\section*{Sagnac splitting of a dispersive ring resonator}

\subsection*{Result and conventions}

A circular ring of diameter $D$ turns at the angular rate $\Omega$ about its normal. Its two counter-propagating resonances of equal mode number $m$ differ, to first order in $\Omega D/c$, by
\begin{equation}
\Delta\nu=\nu_--\nu_+=\frac{D\,\Omega}{\lambda\,n_g}.
\label{eq:result}
\end{equation}
Here $\Omega>0$ is in radians per second and $\Delta\nu$ is in hertz. The index $+$ marks the wave that runs with the rotation, $-$ the wave that runs against it. $\lambda$ is the vacuum wavelength of the resonance midway in the sense of equation (\ref{eq:centre}), and $n_g$ is the group index of the guided mode there.

\subsection*{Premises}

\begin{enumerate}
\item The waveguide is uniform and single-mode. The ring turns at constant $\Omega$ about its centre. The whole mode is assigned the speed of the centreline,
\begin{equation}
v=\frac{\Omega D}{2},\qquad \beta=\frac{v}{c}<1,\qquad \gamma=\frac{1}{\sqrt{1-\beta^2}} .
\label{eq:speed}
\end{equation}
\item In the inertial frame that momentarily moves with a piece of the guide, a wave of angular frequency $\omega'$ has the wavenumber
\begin{equation}
k'=\frac{n_e(\omega')\,\omega'}{c}
\label{eq:disp}
\end{equation}
in both directions. The effective index $n_e$ is smooth in $\omega'$. $D$ and $n_e$ denote the values at the rate $\Omega$.
\item Loss, coupler phase and coupling between the two directions are set to zero.
\item Source and detector are fixed to the rate table at the radius of the ring, so they record $\omega'$.
\end{enumerate}

\subsection*{Step 1: wavenumber in the laboratory}

Let $x$ run along the guide in the direction of rotation, and let $\sigma=+1$ or $-1$ for the two waves. In the co-moving frame the phase is $\sigma k'x'-\omega't'$. Insert the Lorentz transformation
\begin{equation}
x'=\gamma(x-vt),\qquad t'=\gamma\left(t-\frac{vx}{c^2}\right)
\end{equation}
and collect the terms in $x$ and $t$. The phase becomes $K_\sigma x-\omega_\sigma^{\rm lab}t$ with
\begin{equation}
K_\sigma=\gamma\left(\sigma k'+\frac{\beta\omega'}{c}\right),\qquad
\omega_\sigma^{\rm lab}=\gamma\left(\omega'+\sigma vk'\right).
\label{eq:lab}
\end{equation}
The ring is uniform and all its pieces have the same speed, so $K_\sigma$ is the same at every point of the circumference.

\subsection*{Step 2: closure}

At one laboratory time the field must be single-valued around the circle of length $\pi D$. Hence $K_\sigma\pi D=2\pi\sigma m$ with a positive integer $m$. Multiplication by $\sigma$, with $\sigma^2=1$, gives
\begin{equation}
\varphi_\sigma(\omega')\equiv\gamma\pi D\left(k'+\sigma\frac{\beta\omega'}{c}\right)=2\pi m .
\label{eq:closure}
\end{equation}
With equation (\ref{eq:disp}) this reads
\begin{equation}
\omega'n_e(\omega')+\sigma\beta\omega'=\frac{2mc}{\gamma D}.
\label{eq:resonance}
\end{equation}
The right-hand side is the same for both directions. The directions differ through the term $\sigma\beta\omega'$.

\subsection*{Step 3: check by transit times}

Take a constant index $n$ with $n\beta<1$. Velocity addition gives the laboratory speed of a wavefront along its own direction,
\begin{equation}
u_\sigma=\frac{c/n+\sigma v}{1+\sigma\beta/n}.
\end{equation}
The starting mark on the ring recedes from the $+$ wavefront and approaches the $-$ wavefront, so the wavefront returns to the mark after the laboratory time
\begin{equation}
T_\sigma=\frac{\pi D}{u_\sigma-\sigma v}=\frac{\gamma^2\pi D\,(n+\sigma\beta)}{c}.
\end{equation}
A clock at the mark shows $T_\sigma/\gamma$. The phase $\omega'T_\sigma/\gamma$ equals $\varphi_\sigma$ of equation (\ref{eq:closure}) for $n_e=n$.

\subsection*{Step 4: resonance shift with dispersion}

Define the centre frequency $\omega_0$ and the wavelength $\lambda$ by dropping the directional term:
\begin{equation}
\omega_0n_e(\omega_0)=\frac{2mc}{\gamma D},\qquad \lambda=\frac{2\pi c}{\omega_0}.
\label{eq:centre}
\end{equation}
The group index is
\begin{equation}
n_g=\left.\frac{d(\omega n_e)}{d\omega}\right|_{\omega_0}
=n_e(\omega_0)+\omega_0\left.\frac{dn_e}{d\omega}\right|_{\omega_0},
\end{equation}
and $n_g>0$ is assumed. Hold the right-hand side of equation (\ref{eq:resonance}) fixed, write $u=\sigma\beta$, and let $h(u)$ be the root that starts at $h(0)=\omega_0$. Differentiation of $h\,n_e(h)+uh$ with respect to $u$ at $u=0$ gives
\begin{equation}
n_g\,h'(0)+\omega_0=0,\qquad h'(0)=-\frac{\omega_0}{n_g}.
\end{equation}
The wave that runs with the rotation therefore has the lower resonance frequency. In the difference the even powers of $\beta$ cancel:
\begin{equation}
\omega'_--\omega'_+=h(-\beta)-h(\beta)=\frac{2\beta\omega_0}{n_g}+O(\beta^3).
\label{eq:split}
\end{equation}
Divide by $2\pi$ and insert $\beta=\Omega D/(2c)$ and $\omega_0=2\pi c/\lambda$:
\begin{equation}
\Delta\nu=\frac{1}{2\pi}\,\frac{2}{n_g}\,\frac{\Omega D}{2c}\,\frac{2\pi c}{\lambda}=\frac{D\,\Omega}{\lambda\,n_g}.
\end{equation}
This is equation (\ref{eq:result}).

\subsection*{Step 5: remainder for a linear dispersion relation}

Let $k'$ be linear in frequency, $ck'=\omega_0n_e(\omega_0)+n_g(\omega'-\omega_0)$. Equation (\ref{eq:resonance}) then becomes $n_g(\omega'-\omega_0)+\sigma\beta\omega'=0$, so for $\beta<n_g$
\begin{equation}
\omega'_\sigma=\frac{n_g\omega_0}{n_g+\sigma\beta},\qquad
\omega'_--\omega'_+=\frac{2\beta\omega_0}{n_g}\,\frac{1}{1-\beta^2/n_g^2}.
\label{eq:exact}
\end{equation}
The last factor is the full correction to equation (\ref{eq:split}) in this model.

\subsection*{Step 6: where the index enters}

At the fixed frequency $\omega_0$, equation (\ref{eq:closure}) gives the difference of the round-trip phases. To first order in $\beta$, with the enclosed area $A=\pi D^2/4$,
\begin{equation}
\Delta\varphi=\varphi_+-\varphi_-=\frac{2\pi D\beta\omega_0}{c}=\frac{8\pi A\Omega}{\lambda c}.
\label{eq:phase}
\end{equation}
No index appears. The group index enters when this phase is converted to a frequency. For the linear dispersion relation at $\beta=0$, successive mode numbers are spaced by
\begin{equation}
\nu_{\rm FSR}=\frac{c}{\pi Dn_g}.
\end{equation}
Division of equation (\ref{eq:result}) by this spacing gives
\begin{equation}
\frac{\Delta\nu}{\nu_{\rm FSR}}=\frac{\pi D^2\Omega}{\lambda c}=\frac{\Delta\varphi}{2\pi}.
\label{eq:ratio}
\end{equation}
A larger $n_g$ at fixed $D$ and $\lambda$ reduces the splitting and the mode spacing by the same factor.

\subsection*{Step 7: the frame of the detector matters}

Solve equation (\ref{eq:closure}) for $k'$ and insert it in equation (\ref{eq:lab}). With $2v/D=\Omega$,
\begin{equation}
\omega_\sigma^{\rm lab}=\frac{\omega'_\sigma}{\gamma}+\sigma m\Omega .
\end{equation}
The term $\sigma m\Omega$ is the rotational Doppler shift of a pattern with $m$ periods around the ring. To first order, equation (\ref{eq:centre}) gives $m=\pi Dn_e(\omega_0)/\lambda$, and
\begin{equation}
\frac{\omega_+^{\rm lab}-\omega_-^{\rm lab}}{2\pi}=\frac{D\Omega}{\lambda}\left(n_e(\omega_0)-\frac{1}{n_g}\right).
\end{equation}
This differs from the splitting on the table. Equation (\ref{eq:result}) therefore belongs to frequencies recorded on the table.

\subsection*{Numerical illustration}

Take a model silica-on-silicon ring with $D=$ 30 mm on a rate table that turns at 10 degrees per second. The vacuum wavelength is 1550 nm and the assumed group index is 1.48. The effective index is left free, so that an integer $m$ satisfies equation (\ref{eq:centre}) at this wavelength.

\begin{enumerate}
\item The rate is $\Omega=$ 0.175 rad/s, and the centreline moves at 2.62 mm/s.
\item Equation (\ref{eq:phase}) gives a round-trip phase difference of 6.67 microradians.
\item The mode spacing is 2.15 GHz.
\item Equation (\ref{eq:result}) gives the splitting
\begin{center}
$\Delta\nu=$ 2.28 kHz,
\end{center}
with the resonance of the co-rotating wave at the lower frequency.
\end{enumerate}

The splitting per degree per second is 228 Hz. These values are those of the model ring with the assumed group index.

The splitting falls steadily as the group index rises, and at every group index the larger ring has the larger splitting. The curves show equation (\ref{eq:result}) for three ring diameters, with the vacuum wavelength held at 1550 nm and the rotation rate at 10 degrees per second.

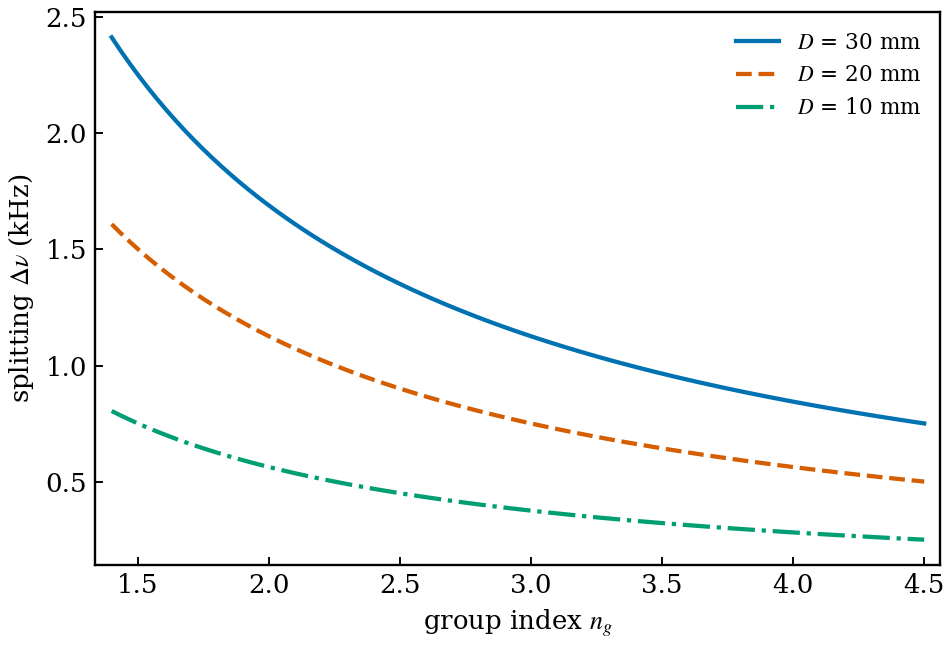

